Appendix A. Limits and scaling of the generalised Langevin equation for an oscillator bath

A.1 Elimination of the bath

A classical coordinate q of mass M is coupled to harmonic oscillators through

H = p²/2M + V(q) + Σⱼ [pⱼ²/2mⱼ + mⱼωⱼ²yⱼ²/2],  yⱼ = xⱼ − cⱼq/(mⱼωⱼ²).

Hamilton's equations are Mq̈ = −V′(q) + Σⱼ cⱼyⱼ, ẏⱼ = pⱼ/mⱼ − cⱼq̇/(mⱼωⱼ²) and ṗⱼ = −mⱼωⱼ²yⱼ. The last two are solved by

yⱼ(t) = yⱼ(0) cos ωⱼt + [pⱼ(0)/(mⱼωⱼ)] sin ωⱼt − [cⱼ/(mⱼωⱼ²)] ∫₀ᵗ cos[ωⱼ(t − s)] q̇(s) ds.

Substitution into the first gives

Mq̈ = −V′(q) − M ∫₀ᵗ γ(t − s) q̇(s) ds + F(t),  (A1)

γ(t) = (1/M) Σⱼ [cⱼ²/(mⱼωⱼ²)] cos ωⱼt,

F(t) = Σⱼ cⱼ [yⱼ(0) cos ωⱼt + (pⱼ(0)/(mⱼωⱼ)) sin ωⱼt].

Let the bath start in canonical equilibrium at temperature T for the given q(0), and let k be Boltzmann's constant. Then yⱼ(0) and pⱼ(0) are independent Gaussian variables with zero mean and variances kT/(mⱼωⱼ²) and mⱼkT. Hence ⟨F⟩ = 0 and

⟨F(t)F(0)⟩ = MkTγ(t).  (A2)

With q clamped, the friction term vanishes and the bath force is F(t). The autocorrelation of the force on the clamped coordinate therefore determines γ(t).

A.2 Dimensional analysis

Let the weights cⱼ²/(mⱼωⱼ²) form a continuum on ω > 0 with density (2/π)Mγ₀/(1 + ω²τ²). The kernel and its Laplace transform are then

γ(t) = (γ₀/τ) exp(−|t|/τ),  γ̂(z) = γ₀/(1 + zτ),

and the force variance is σ² = MkTγ₀/τ. For hopping between sites a distance a apart, take

V(q) = (E/2)[1 − cos(2πq/a)].

The curvature is Mω₀² in the wells and −Mω₀² at the barriers, with ω₀² = 2π²E/(Ma²).

The six quantities M, a, E, kT, γ₀ and τ involve three dimensions, which leaves three dimensionless groups:

b = E/kT,  g = γ₀/ω₀,  θ = ω₀τ.

With u = 2πq/a and ξ = ω₀t, and with forces in units of πE/a, (A1) and (A2) become

d²u/dξ² = −sin u − r ∫ exp[−(ξ − η)/θ] (du/dη) dη + f(ξ),

⟨f(ξ)f(0)⟩ = (2r/b) exp(−|ξ|/θ),

where η runs from 0 to ξ. The ratio

r = g/θ = σ²/(kTMω₀²)

compares the bath stiffness Mγ(0) with the magnitude of the barrier curvature. For a fixed potential and bath, Mγ(t) contains neither M nor T. Thus r is independent of both, g and θ scale as M^(−1/2), and T enters through b.

A.3 Barrier height

The Boltzmann integral over the bath is independent of q, so V is the potential of mean force. The transition-state rate is the equilibrium flux through both exits, 2(kT/2πM)^(1/2) exp(−b), divided by the integral of exp(−V/kT) over one period, a exp(−b/2) I₀(b/2). Here I₀ is the modified Bessel function. This gives

Γ_TST = (ω₀/π) h(b) exp(−b),  h(b) = exp(b/2)/[√(πb) I₀(b/2)].  (A3)

The expansions of I₀ yield

h = (πb)^(−1/2) [1 + b/2 + …] for b ≪ 1,

h = 1 − 1/(4b) + … for b ≫ 1.

The leading terms cross at b = 1/π. The escape rates below assume b ≫ 1.

A.4 Friction and memory at the barrier

For a parabolic barrier, the Laplace transform of (A1) has a pole at z = λ > 0 with λ² + λγ̂(λ) = ω₀². If the well stays in equilibrium, the Grote–Hynes theorem gives the escape rate Γ = κΓ_TST with κ = λ/ω₀. In scaled form,

κ² + gκ/(1 + θκ) = 1.  (A4)

The left side increases with κ and g and decreases with θ. There is thus one root between 0 and 1, which friction lowers and memory at fixed g raises. The limits follow by inserting a power series into (A4) and matching orders.

Weak friction, g → 0 at fixed θ:

κ = 1 − g/[2(1 + θ)] + (1 − θ)g²/[8(1 + θ)³] + O(g³).  (A5)

Strong friction, g → ∞ at fixed θ:

κ = 1/g + θ/g² + (θ² − 1)/g³ + O(g⁻⁴).  (A6)

The leading rate in this limit, ω₀² exp(−b)/(πγ₀), is independent of M and τ. Define the crossover between (A5) and (A6) by κ = 1/2. Equation (A4) places it at

g½ = 3(2 + θ)/4.

Short memory, θ → 0 at fixed g:

κ = κ₀ + θgκ₀²/(2κ₀ + g) + O(θ²),  κ₀ = (1 + g²/4)^(1/2) − g/2.  (A7)

The term κ₀ is Kramers' result for memoryless friction. The relative first-order correction is less than θκ₀, so the memory time is to be compared with the growth time 1/(κ₀ω₀).

For long memory, θ → ∞ at fixed r, rewrite (A4) as

κ³ + (r − 1)κ = (1 − κ²)/θ.

The balance of terms depends on the sign of r − 1:

r < 1:  κ = (1 − r)^(1/2) + r/[2(1 − r)θ] + O(θ⁻²),  (A8)

r = 1:  κ = θ^(−1/3) − 1/(3θ) + O(θ^(−5/3)),  (A9)

r > 1:  κ = 1/[(r − 1)θ] − r/[(r − 1)⁴θ³] + O(θ⁻⁵).  (A10)

A frozen bath changes the barrier curvature to (r − 1)Mω₀². For r < 1 a barrier remains, and the leading rate scales as M^(−1/2). For r > 1 the coordinate is caged, and λ ≈ 1/[(r − 1)τ] is set by the relaxation of the bath. Putting κ = θ^(−1/3)Z and r − 1 = θ^(−2/3)W gives

Z³ + WZ = 1 − θ^(−2/3)Z².

The crossover at r = 1 therefore has a width of order θ^(−2/3) in r.

A.5 Energy loss and turnover

To first order in the coupling, the energy ΔE lost to friction between two adjacent barriers is evaluated on the undamped path of energy E. This requires ΔE ≪ E. On that path du/dξ = 2 sech ξ, and the integral over all ξ of the product of two velocities a scaled time s apart is 8s/sinh s. The energy unit is E/2, so the loss δ = ΔE/kT is

δ = 4bgΦ(θ),  Φ(θ) = (1/θ) ∫₀^∞ exp(−s/θ) (s/sinh s) ds.

Expanding 1/sinh s in exponentials gives Φ = ψ′(1/2 + 1/(2θ))/(2θ), with ψ′ the trigamma function. Expanding s/sinh s for small θ, and exp(−s/θ) for large θ, gives

Φ = 1 − θ²/3 + … for θ ≪ 1,

Φ = π²/(4θ) − 7ζ(3)/(2θ²) + … for θ ≫ 1,

where ζ is Riemann's zeta function. The leading terms cross at θ = π²/4. For long memory ΔE tends to π²rE = Mγ(0)a²/2, the energy of the bath spring stretched by one hop.

At energy E − kT the scaled duration of a passage across the well is twice the complete elliptic integral K(m) with parameter m = 1 − 1/b, or about ln(16b). Assume θ ≪ ln(16b), so that successive passages are uncorrelated and a round trip loses 2δ. For δ ≪ 1, Kramers' energy-diffusion law then gives

Γ = 2δ(ω₀/2π) exp(−b) ≈ δΓ_TST.

Define the turnover g* as the crossing of this rising law with the falling law κΓ_TST. Setting δ = κ and using (A5),

g* = [1/(4bΦ)] [1 − 1/(8bΦ(1 + θ)) + …].  (A11)

The interval between turnover and κ = 1/2 spans the factor g½/g* ≈ 3bΦ(2 + θ), which grows in proportion to the barrier height.

A.6 Numbers for a model interstitial

Consider a model interstitial atom hopping along a channel of a semiconductor crystal at T = 300 K. The assumed parameters are M = 28 amu, a = 0.3 nm and E = 0.5 eV. The clamped-force autocorrelation is assumed to be σ² exp(−|t|/τ), with σ = 2 eV/nm and τ = 50 fs. All values below belong to this model.

The scales are ω₀ = 19.4 ps⁻¹ and, from (A2), γ₀ = 26.7 ps⁻¹. The groups are b = 19.3, g = 1.37, θ = 0.972 and r = 1.41.

With Φ = 0.829 and θ/ln(16b) = 0.17, the turnover lies at g* = 0.0155, while g½ = 2.23. The model's friction lies between the two, at 88 times g*. Equation (A4) gives κ = 0.667, against κ₀ = 0.527 without memory. From Γ_TST = 2.4 × 10⁴ s⁻¹ the escape rate is Γ = 1.6 × 10⁴ s⁻¹. The caging threshold r = 1 corresponds to σ = 1.68 eV/nm.

A broad plateau near Γ_TST separates the rise of the rate at weak friction from its fall as 1/g, and the model lies on the falling shoulder. The figure shows Γ/Γ_TST against g at b = 19.3, for θ = 0.972 and for θ = 0, taken as the smaller of δ and the root κ of (A4), so the corner at the turnover marks only the crossing of the two limiting laws. Memory lowers the rising branch by the factor Φ and moves the point κ = 1/2 to stronger friction.

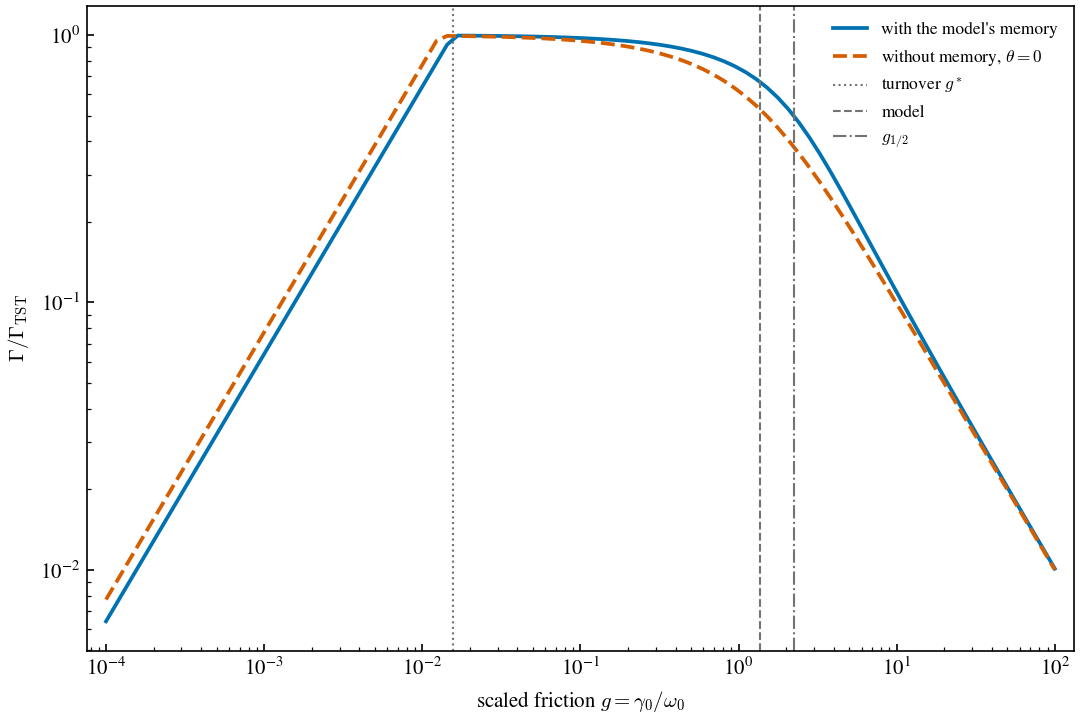

The table applies each expansion to the same parabolic barrier, with other assumed values of σ and τ.

Expansion | σ (eV/nm) | τ (fs) | g | θ | κ from (A4) | κ from expansion
(A5) | 0.5 | 50 | 0.0857 | 0.972 | 0.9783 | 0.9783
(A6) | 6 | 50 | 12.3 | 0.972 | 0.08722 | 0.08737
(A7) | 6 | 5 | 1.23 | 0.0972 | 0.5738 | 0.5739
(A8) | 1 | 1000 | 6.86 | 19.4 | 0.8174 | 0.8185
(A9) | 1.68 | 1000 | 19.4 | 19.4 | 0.3555 | 0.3548
(A10) | 3 | 1000 | 61.7 | 19.4 | 0.02364 | 0.02364

In each row the expansion agrees with the root of (A4) to within 1 percent.